\section{Consistency conditions for a learned one-body direct correlation functional}

\subsection*{Premises and training data}

Consider a classical one-component fluid at chemical potential $\mu$ and fixed temperature $T$, with $\beta=1/k_BT$, whose interactions are invariant under translation. A smooth external potential $V(\mathbf r)$ acts on the molecular centres, whose number density is $\rho(\mathbf r)$. The momentum and orientation integrals of a free molecule are absorbed in a length $\Lambda$. Densities are drawn from the convex set $\mathcal D$ of smooth non-negative functions that decay rapidly at infinity together with their gradients; this set contains $\rho=0$. In planar geometry the integrals run over $z$, and extensive quantities are taken per unit area.

By the variational principle of density functional theory, the equilibrium density minimises
\begin{equation}
\beta\Omega[\rho]=\int\rho\left[\ln(\rho\Lambda^3)-1+\beta V-\beta\mu\right]d\mathbf r+\beta F_{\rm ex}[\rho].
\end{equation}
We take the excess free energy $F_{\rm ex}$ to be twice continuously differentiable on $\mathcal D$, with $F_{\rm ex}[0]=0$, and define $c_1(\mathbf r;[\rho])=-\delta\beta F_{\rm ex}/\delta\rho(\mathbf r)$. Setting $\delta\Omega/\delta\rho=0$ gives, wherever $\rho>0$,
\begin{equation}\label{eq:data}
c_1(\mathbf r;[\rho])=\ln\left[\rho(\mathbf r)\Lambda^3\right]+\beta V(\mathbf r)-\beta\mu .
\end{equation}
An equilibrium profile sampled at known $V$ and $\mu$ therefore supplies one training pair $(\rho,c_1)$.

Let $\hat c_1(\mathbf r;[\rho])$ be a map fitted to such pairs. We assume that it is bounded and smooth in $\mathbf r$ and continuously differentiable in $\rho$ on $\mathcal D$, and that derivatives may be taken under the integrals below. We do not assume that it derives from a free energy. Its derivative and the asymmetry of that derivative are
\begin{equation}\label{eq:A}
\hat c_2(\mathbf r,\mathbf r')=\frac{\delta\hat c_1(\mathbf r)}{\delta\rho(\mathbf r')},\qquad
A(\mathbf r,\mathbf r')=\hat c_2(\mathbf r,\mathbf r')-\hat c_2(\mathbf r',\mathbf r).
\end{equation}

\subsection*{Existence of a free energy}

If $\hat c_1$ is minus the derivative of some functional, then $\hat c_2$ is minus its second derivative. Continuous mixed derivatives commute by Schwarz's theorem, so $A=0$ is necessary.

To prove sufficiency, define a candidate for $\beta F_{\rm ex}$ by integrating along the ray $a\rho$, which lies in $\mathcal D$ for $0\le a\le1$:
\begin{equation}\label{eq:Phi}
\Phi[\rho]=-\int_0^1da\int\rho(\mathbf r)\,\hat c_1(\mathbf r;[a\rho])\,d\mathbf r .
\end{equation}
The density appears both as a prefactor and in the argument of $\hat c_1$, where the chain rule supplies a factor $a$. Hence
\begin{equation}\label{eq:dPhi}
-\frac{\delta\Phi}{\delta\rho(\mathbf r)}=\int_0^1da\left\{\hat c_1(\mathbf r;[a\rho])+a\int\hat c_2(\mathbf r',\mathbf r;[a\rho])\,\rho(\mathbf r')\,d\mathbf r'\right\}.
\end{equation}
On the other hand, $\hat c_1(\mathbf r;[\rho])$ is the integral from $0$ to $1$ of the $a$-derivative of $a\,\hat c_1(\mathbf r;[a\rho])$:
\begin{equation}\label{eq:ray}
\hat c_1(\mathbf r;[\rho])=\int_0^1da\left\{\hat c_1(\mathbf r;[a\rho])+a\int\hat c_2(\mathbf r,\mathbf r';[a\rho])\,\rho(\mathbf r')\,d\mathbf r'\right\}.
\end{equation}
The right-hand sides differ in the order of the arguments of $\hat c_2$. Subtracting \eqref{eq:dPhi} from \eqref{eq:ray} gives
\begin{equation}\label{eq:R}
\begin{aligned}
\hat c_1(\mathbf r;[\rho])&=-\frac{\delta\Phi}{\delta\rho(\mathbf r)}+R(\mathbf r),\\
R(\mathbf r)&=\int_0^1a\,da\int A(\mathbf r,\mathbf r';[a\rho])\,\rho(\mathbf r')\,d\mathbf r' .
\end{aligned}
\end{equation}
If $A=0$ throughout $\mathcal D$, the remainder $R$ vanishes and $\Phi$ generates $\hat c_1$. Thus a learned map derives from a free energy if and only if $\hat c_2$ is symmetric. Two functionals with the same derivative on a convex set differ by a constant, and $\Phi[0]=0$. Consequently $\Phi=\beta F_{\rm ex}$ when $\hat c_1=c_1$.

\subsection*{Path independence}

For a continuous, piecewise smooth path $\rho_t$ in $\mathcal D$, running from $\rho_0=0$ to $\rho_1=\rho$, define
\begin{equation}\label{eq:W}
W=-\int_0^1dt\int\hat c_1(\mathbf r;[\rho_t])\,\partial_t\rho_t(\mathbf r)\,d\mathbf r .
\end{equation}
The ray $\rho_t=t\rho$ gives $W=\Phi$. By convexity, linear interpolation joins any two such paths through a family $\rho_{\lambda,t}$ with fixed end points. Differentiation with respect to $\lambda$ produces one term containing $\hat c_2(\mathbf r,\mathbf r')\,\partial_t\rho(\mathbf r)\,\partial_\lambda\rho(\mathbf r')$ and another containing $\hat c_1\,\partial_t\partial_\lambda\rho$. Integrate the second by parts in $t$. The boundary terms vanish because $\partial_\lambda\rho=0$ at both ends, and the integrand becomes $-\hat c_2(\mathbf r,\mathbf r')\,\partial_\lambda\rho(\mathbf r)\,\partial_t\rho(\mathbf r')$. Exchanging $\mathbf r$ and $\mathbf r'$ in this term yields
\begin{equation}\label{eq:stokes}
\frac{dW}{d\lambda}=-\int_0^1dt\iint\partial_t\rho(\mathbf r)\,A(\mathbf r,\mathbf r';[\rho_{\lambda,t}])\,\partial_\lambda\rho(\mathbf r')\,d\mathbf r\,d\mathbf r' .
\end{equation}
Symmetry of $\hat c_2$ therefore makes $W$ independent of the path. Conversely, suppose that $W$ is path independent, so that it equals $\Phi$ at the end point. Appending a short segment $\delta\rho$ to a path then gives $\delta\Phi=-\int\hat c_1\,\delta\rho\,d\mathbf r$, which implies $A=0$. Symmetry, path independence and the existence of a free energy are equivalent.

\subsection*{Translation invariance}

Write $\rho_{\boldsymbol\ell}(\mathbf r)=\rho(\mathbf r+\boldsymbol\ell)$. Invariance of the interactions means $F_{\rm ex}[\rho_{\boldsymbol\ell}]=F_{\rm ex}[\rho]$. Varying $\rho$ on both sides and shifting the integration variable shows that $c_1$ moves with the density. The corresponding requirement on the learned map is covariance:
\begin{equation}\label{eq:cov}
\hat c_1(\mathbf r;[\rho_{\boldsymbol\ell}])=\hat c_1(\mathbf r+\boldsymbol\ell;[\rho]).
\end{equation}
To first order in $\boldsymbol\ell$ the density changes by $\boldsymbol\ell\cdot\nabla\rho$. Differentiating \eqref{eq:cov} at $\boldsymbol\ell=0$ therefore gives the local sum rule
\begin{equation}\label{eq:local}
\nabla\hat c_1(\mathbf r)=\int\hat c_2(\mathbf r,\mathbf r')\,\nabla'\rho(\mathbf r')\,d\mathbf r' ,
\end{equation}
whose derivation has not used the symmetry of $\hat c_2$.

Next insert \eqref{eq:cov} into \eqref{eq:Phi} and shift $\mathbf r$. This shows that $\Phi[\rho_{\boldsymbol\ell}]=\Phi[\rho]$, and hence $\int(\delta\Phi/\delta\rho)\nabla\rho\,d\mathbf r=0$. An integration by parts, with no surface term because $\rho$ decays and $\hat c_1$ is bounded, followed by \eqref{eq:R}, gives
\begin{equation}\label{eq:force}
\mathbf f\equiv\int\rho\,\nabla\hat c_1\,d\mathbf r=-\int\hat c_1\nabla\rho\,d\mathbf r=-\int R\,\nabla\rho\,d\mathbf r .
\end{equation}
Covariance and symmetry together thus imply the global sum rule
\begin{equation}\label{eq:global}
\int\rho(\mathbf r)\,\nabla\hat c_1(\mathbf r)\,d\mathbf r=0 .
\end{equation}

To interpret $\mathbf f$, let $\rho$ solve \eqref{eq:data} with $\hat c_1$ in place of $c_1$. Take the gradient, multiply by $\rho$ and integrate. Since $\int\nabla\rho\,d\mathbf r=0$,
\begin{equation}\label{eq:wall}
\int\rho\,\nabla V\,d\mathbf r=k_BT\,\mathbf f .
\end{equation}
The left-hand side is the total force of the fluid on the bodies that create $V$. A map that violates \eqref{eq:global} predicts that a fluid at rest exerts a net force on its container.

Equation \eqref{eq:R} also supplies a repair. For a covariant map, $\hat c_1-R=-\delta\Phi/\delta\rho$ is the derivative of a translation-invariant functional. It therefore gives path-independent integrals and obeys \eqref{eq:global}.

\subsection*{Illustration: a model liquid in a slit}

Take a model rinse liquid in the planar slit between two sheets of a two-dimensional channel material. All functional forms and parameters below are assumed, and the results are those of the model. Let $G_p(z)=(2\pi p)^{-1/2}e^{-z^2/2p}$ denote a Gaussian of variance $p$, and let $*$ denote convolution. As the learned map take one convolution followed by a pointwise nonlinearity:
\begin{equation}\label{eq:model}
\hat c_1(z)=-b_1n(z)-b_2n(z)^2,\qquad n=w*\rho,\qquad w=G_{\sigma^2}.
\end{equation}
A convolution commutes with translations, so \eqref{eq:cov} and \eqref{eq:local} hold. Differentiation gives $\hat c_2(z,z')=-[b_1+2b_2n(z)]\,w(z-z')$. Because $w$ is even, \eqref{eq:A} and \eqref{eq:R} become
\begin{equation}
\begin{aligned}
A(z,z')&=-2b_2\,[n(z)-n(z')]\,w(z-z'),\\
R&=\tfrac23\,b_2\left[w*(\rho n)-n^2\right],
\end{aligned}
\end{equation}
where $A$, being linear in the density, contributes a second factor $a$, and $\int_0^1a^2da=1/3$. The map obeys the local sum rule although its kernel is not symmetric.

Let the liquid form two layers at $z_1=-d/2$ and $z_2=d/2$:
\begin{equation}
\rho=\Gamma_1\phi_1+\Gamma_2\phi_2,\qquad \phi_i(z)=G_{s^2}(z-z_i).
\end{equation}
The slit potential is defined by requiring this profile to solve \eqref{eq:data} with $\hat c_1$; it grows as $z^2$ at large $|z|$ and so confines the liquid. Variances add under convolution, so $n=\Gamma_1m_1+\Gamma_2m_2$ with $m_i=G_v(z-z_i)$ and $v=s^2+\sigma^2$. Completing the square gives $m_jm_k=G_{2v}(z_j-z_k)\,G_{v/2}(z-\bar z_{jk})$, where $\bar z_{jk}=(z_j+z_k)/2$. With $u=s^2+v/2$, the overlap integrals are
\begin{equation}\label{eq:overlap}
\begin{aligned}
\int\phi_im_j\,dz&=G_{s^2+v}(z_i-z_j),\\
\int\phi_im_jm_k\,dz&=G_{2v}(z_j-z_k)\,G_u(z_i-\bar z_{jk}).
\end{aligned}
\end{equation}
The first takes the values $P_0=G_{s^2+v}(0)$ and $P_1=G_{s^2+v}(d)$. The second takes the values
\begin{equation}
Q_0=G_{2v}(0)G_u(0),\quad Q_1=G_{2v}(d)G_u(d/2),\quad Q_2=G_{2v}(0)G_u(d).
\end{equation}
Here $Q_1/Q_2=\exp(d^2\sigma^2/4uv)>1$.

When the layers hold amounts $\gamma_1$ and $\gamma_2$ per unit area, adding $d\gamma_1$ changes \eqref{eq:W} by
\begin{equation}
dW=\left[b_1(P_0\gamma_1+P_1\gamma_2)+b_2(Q_0\gamma_1^2+2Q_1\gamma_1\gamma_2+Q_2\gamma_2^2)\right]d\gamma_1 ,
\end{equation}
and adding $d\gamma_2$ gives the same expression with $\gamma_1$ and $\gamma_2$ exchanged. Filling layer 1 first ($W_{12}$), layer 2 first ($W_{21}$), or both in proportion ($\Phi$) gives
\begin{equation}\label{eq:paths}
\begin{aligned}
W_{12}&=W_0+b_2\Gamma_1\Gamma_2\,(Q_2\Gamma_1+Q_1\Gamma_2),\\
W_{21}&=W_0+b_2\Gamma_1\Gamma_2\,(Q_1\Gamma_1+Q_2\Gamma_2),\\
\Phi&=W_0+\tfrac13b_2\Gamma_1\Gamma_2\,(2Q_1+Q_2)(\Gamma_1+\Gamma_2),
\end{aligned}
\end{equation}
with the common part
\begin{equation}
W_0=\tfrac12b_1\left[P_0(\Gamma_1^2+\Gamma_2^2)+2P_1\Gamma_1\Gamma_2\right]+\tfrac13b_2Q_0(\Gamma_1^3+\Gamma_2^3).
\end{equation}

The force integral \eqref{eq:force} is $f_z=\int(d\rho/dz)(b_1n+b_2n^2)\,dz$. Its $b_1$ term vanishes after an integration by parts, because $dw/dz$ is odd. In the $b_2$ term, $d\phi_i/dz=-\partial\phi_i/\partial z_i$, which multiplies each triple overlap in \eqref{eq:overlap} by $(z_i-\bar z_{jk})/u$. Summing over $i$, $j$ and $k$ yields
\begin{equation}\label{eq:fz}
f_z=\frac du\,b_2(Q_2-Q_1)\,\Gamma_1\Gamma_2(\Gamma_1-\Gamma_2)=\frac du\,(W_{12}-W_{21}).
\end{equation}

At $T=300$~K, assume $d=0.35$~nm, $s=0.07$~nm, $\sigma=0.15$~nm, $b_1=-0.5$~nm$^3$ and $b_2=0.01$~nm$^6$, and unequal loadings $\Gamma_1=10$~nm$^{-2}$ and $\Gamma_2=6$~nm$^{-2}$. Multiplied by $k_BT$, the three integrals \eqref{eq:paths} assign to the same profile the excess free energies $-255.0$, $-249.8$ and $-248.9$~mJ\,m$^{-2}$, respectively. The two orders of filling differ by $k_BT(W_{12}-W_{21})=-5.27$~mJ\,m$^{-2}$. By \eqref{eq:wall} and \eqref{eq:fz}, the predicted net force per unit area on the pair of sheets is $k_BTf_z=-99.2$~MPa, directed towards negative $z$. The repaired map $\hat c_1-R$ gives zero net force and the value $-248.9$~mJ\,m$^{-2}$ on every path.

If the same amount of liquid is shared equally, $\Gamma_1=\Gamma_2=\Gamma$, then \eqref{eq:fz} gives $f_z=0$ even without the repair. Yet \eqref{eq:paths} gives $\Phi-W_{12}=b_2(Q_1-Q_2)\Gamma^3/3$, which corresponds to $3.75$~mJ\,m$^{-2}$. A learned map can thus satisfy both translation sum rules on a mirror-symmetric slit profile and still fail to derive from a free energy.

The two orders of filling are compared with proportional filling, and with each other, in the figure, where the share of liquid in layer 1 varies at fixed $\Gamma_1+\Gamma_2=16$~nm$^{-2}$ and the other parameters are unchanged. The difference $W_{12}-W_{21}$, which is proportional to the net force, changes sign at equal loading, where $k_BTW_{12}$ and $k_BTW_{21}$ both still lie $3.75$~mJ\,m$^{-2}$ below $k_BT\Phi$. All three integrals agree only when one layer is empty, whereas the repaired map makes them agree at every loading.

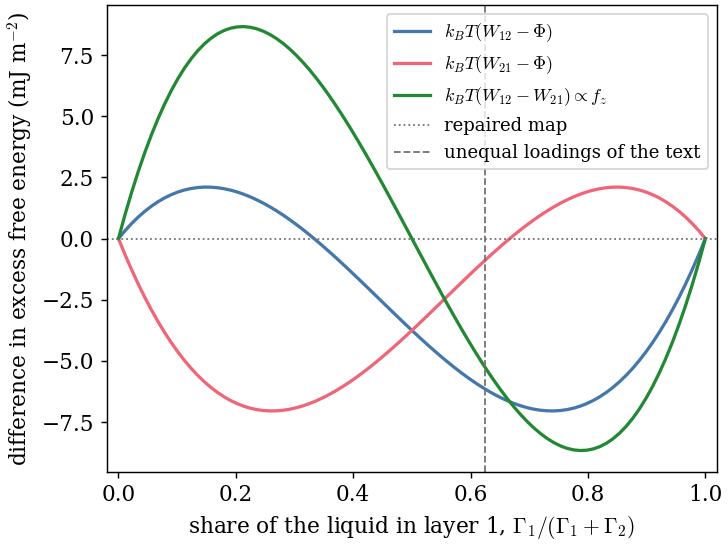

